Appendix. Mass resolution required for ³²S beside ¹⁶O₂ in an oxide

Problem

A model silicon dioxide film contains sulfur at a uniform concentration C = 10¹⁷ cm⁻³. Sulfur is measured by secondary-ion mass spectrometry as ³²S⁻. The molecular ion ¹⁶O₂⁻ has the same mass number and is formed from the oxygen of the film. The following data and conditions hold.

Masses. The mass scale is calibrated in the masses of the neutral species, in unified atomic mass units u: M = 31.972071 u for ³²S and 15.994915 u for ¹⁶O. The binding energy of the molecule is left out of its mass.

Count rates. At the centre of its own peak, the ¹⁶O₂⁻ component gives I_O = 4 × 10⁵ s⁻¹. The matrix reference ion ³⁰Si⁻ gives I_ref = 2 × 10⁶ s⁻¹ at its peak centre.

Sensitivity. The concentration follows from C = S I_S/I_ref, where I_S is the ³²S⁻ rate at its peak centre and S is the relative sensitivity factor. The assumed value is S = 10²¹ cm⁻³, so the results below are those of the model film.

Peak shape. Both peaks at this mass number are Gaussian and have the same full width at half maximum, w. No other ion and no background contributes there. The count rates are free of dead-time loss. Narrowing the slits reduces w and multiplies all three peak rates by one common factor, so that their ratios stay the same.

Resolving power. R = M/w, with w taken at half maximum unless stated otherwise.

The oxygen contribution at the centre of the sulfur peak may be at most a fraction f = 0.01 of the sulfur signal there.

(a) Find the ratio H of the two peak heights.
(b) Derive the condition on w, and find the largest permitted width and the smallest permitted resolving power.
(c) Express the same setting as a resolving power based on the full width at one tenth of the maximum.
(d) Find the concentration that would be reported at R = 3000, and the relative interference at R = M/Δm, where Δm is the mass separation.
(e) Find how the required resolving power changes with the sulfur concentration and with the assumed sensitivity factor.
(f) The spectrometer is set a distance δ = 0.001 u from the sulfur centre, towards the oxygen peak. Find the resolving power that keeps the ratio of oxygen to sulfur signal at f, and the concentration then reported if the reference peak is correctly centred.

Solution

(a) Height ratio

Solving the sensitivity relation for the sulfur rate gives

I_S = C I_ref/S
    = (10¹⁷ cm⁻³)(2 × 10⁶ s⁻¹)/(10²¹ cm⁻³)
    = 200 s⁻¹.

The height ratio is therefore

H = I_O/I_S = (4 × 10⁵ s⁻¹)/(200 s⁻¹) = 2000.

Since the slits change both rates by the same factor, this H applies at every width considered below.

(b) Width and resolving power

A Gaussian peak of unit height centred at m₀ has the form

g(m) = exp[−a(m − m₀)²].

At half maximum, m − m₀ = ±w/2. Hence exp(−a w²/4) = 1/2, which fixes the coefficient:

a = 4 ln 2/w².   (1)

The oxygen peak lies at a distance Δm from the sulfur centre, and its height is H times that of the sulfur peak. At the sulfur centre the sulfur signal has its full height, so the ratio of oxygen to sulfur signal is

q = H exp[−4 ln 2 (Δm/w)²].   (2)

The requirement q ≤ f becomes, after division by H and taking logarithms,

4 ln 2 (Δm/w)² ≥ ln(H/f).

For H > f the right-hand side is positive, and the positive root gives

Δm/w ≥ √[ln(H/f)/(4 ln 2)].   (3)

Multiplication by M/Δm turns this into a condition on the resolving power:

R = M/w ≥ R_min = (M/Δm) √[ln(H/f)/(4 ln 2)].   (4)

With the logarithm to base 2, the same result reads

R_min = (M/2Δm) √[log₂(H/f)].   (5)

The mass separation is

Δm = 2(15.994915 u) − 31.972071 u = 0.017759 u,

and the ratio of mass to separation is

M/Δm = (31.972071 u)/(0.017759 u) = 1800.

The root in equation (3) has the value

√[ln(2000/0.01)/(4 ln 2)] = 2.098.

The largest permitted width and the smallest permitted resolving power follow:

w_max = Δm/2.098 = 0.008464 u,

R_min = 1800 × 2.098 = 3777.

At this setting the total signal at the sulfur centre is I_S(1 + f), up to the common slit factor. The reported concentration is C(1 + f) = 1.010 × 10¹⁷ cm⁻³.

(c) Width at one tenth of the maximum

Let w₁₀ be the full width at one tenth of the maximum. Setting m − m₀ = w₁₀/2 in the Gaussian with the coefficient (1) gives

exp[−ln 2 (w₁₀/w)²] = 1/10,

so that

w₁₀ = w √(log₂ 10) = 1.823 w.   (6)

The resolving power based on this width is M/w₁₀. At the limiting setting it equals

R₁₀ = R_min/√(log₂ 10) = 2073.

The values R_min = 3777 and R₁₀ = 2073 describe one and the same slit setting. A specification of resolving power must therefore name the height at which the width is taken.

(d) Interference at a lower resolving power

Substituting w = M/R in equation (2) gives the interference as a function of resolving power:

q(R) = H exp[−4 ln 2 (RΔm/M)²].   (7)

At R = 3000,

RΔm/M = 3000 × (0.017759 u)/(31.972071 u) = 1.666,

and hence q = 0.907. The oxygen signal is converted into an apparent sulfur concentration

C_O = qC = 9.07 × 10¹⁶ cm⁻³.

The reported concentration is the sum

C + C_O = 1.91 × 10¹⁷ cm⁻³.

The apparent contribution does not depend on the sulfur content. Since H = S I_O/(C I_ref), the product HC is S I_O/I_ref, from which C has cancelled. At a fixed resolving power and fixed I_O and I_ref, the oxygen peak thus adds a constant concentration to the result.

At R = M/Δm the width equals the separation, w = Δm. The exponential in equation (7) is then exp(−4 ln 2) = 1/16, and

q = H/16 = 125.

The oxygen signal at the sulfur centre is then 125 times the sulfur signal. A separation of one half-maximum width does not meet the requirement in this film, because q = H/16 exceeds f.

(e) Dependence on concentration and sensitivity factor

Squaring equation (5) gives

R_min² = (M/2Δm)² log₂(H/f).   (8)

With I_O, I_ref, S and f fixed, H is inversely proportional to C. Reducing the concentration by a factor of 10 multiplies H by 10, and so raises R_min² by the constant amount

(M/2Δm)² log₂ 10 = 2.69 × 10⁶.

Equations (4) and w_max = M/R_min give the following values.

C (cm⁻³)  |  H  |  R_min  |  w_max (u)
1 × 10¹⁸  |  200  |  3403  |  0.009397
10¹⁷  |  2000  |  3777  |  0.008464
1 × 10¹⁶  |  20000  |  4118  |  0.007763
1 × 10¹⁵  |  2.00 × 10⁵  |  4433  |  0.007212

The increments of R_min become smaller down the table. For two successive rows with resolving powers R₁ and R₂, the difference is R₂ − R₁ = (R₂² − R₁²)/(R₂ + R₁). Its numerator is the same for each pair, while its denominator grows.

The plot below shows the interference q(R) of equation (7) at the sulfur centre for the four concentrations of the table, with I_O = 4 × 10⁵ s⁻¹, I_ref = 2 × 10⁶ s⁻¹ and S = 10²¹ cm⁻³ held fixed. Each curve falls to the permitted fraction f = 0.01 at the R_min of its row. As C decreases, these crossings move to higher resolving power and lie closer together.

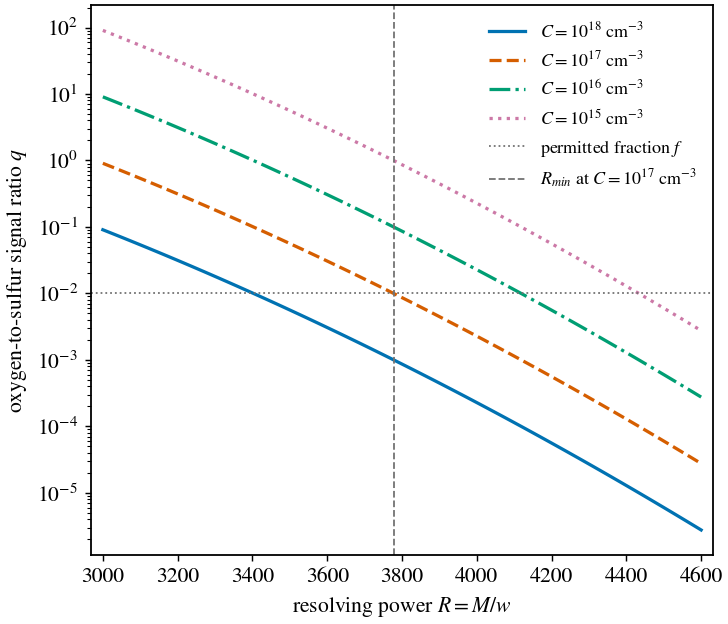

The assumed sensitivity factor enters in the same way. If S is doubled at fixed C, I_ref and I_O, the sulfur rate is halved and H is doubled. The logarithm in equation (8) increases by 1, so

R_min′ = √[R_min² + (M/2Δm)²]
       = √[(3777)² + (900.2)²]
       = 3883.

A doubling of S therefore raises the required resolving power by 2.80 percent.

(f) Setting displaced towards the oxygen peak

At the mass setting M + δ, the distance to the sulfur centre is δ and the distance to the oxygen centre is Δm − δ. Both signals follow their Gaussian profiles, so their ratio is

q_δ = H exp{−(4 ln 2/w²)[(Δm − δ)² − δ²]}.

The square bracket simplifies because the terms in δ² cancel:

(Δm − δ)² − δ² = Δm(Δm − 2δ).

For δ < Δm/2 this is positive. The requirement q_δ ≤ f then gives

R ≥ R_δ = R_min/√(1 − 2δ/Δm).   (9)

With the given displacement,

2δ/Δm = 2(0.001 u)/(0.017759 u) = 0.1126,

R_δ = 3777/√(1 − 0.1126) = 4010.

The corresponding width is w_δ = M/R_δ = 0.007973 u. The sulfur signal itself is reduced by the factor

t = exp[−4 ln 2 (δ/w_δ)²] = 0.9573.

The oxygen signal is f times this reduced sulfur signal. With the reference peak centred, the reported concentration is

C_rep = C t(1 + f)
      = (10¹⁷ cm⁻³) × 0.9573 × (1 + 0.01)
      = 9.669 × 10¹⁶ cm⁻³.

This value lies below C: the loss of sulfur signal exceeds the added oxygen signal. Raising the resolving power to R_δ restores the permitted ratio of the two signals, but it does not restore the sulfur peak height. Correct centring removes this loss and lowers the required resolving power from 4010 to 3777.

Result

For the centred sulfur peak, the model film requires w ≤ 0.008464 u, or a half-maximum resolving power of at least 3777. This follows from M/Δm = 1800 and the factor 2.098 set by the height ratio H = 2000 and the permitted fraction f = 0.01.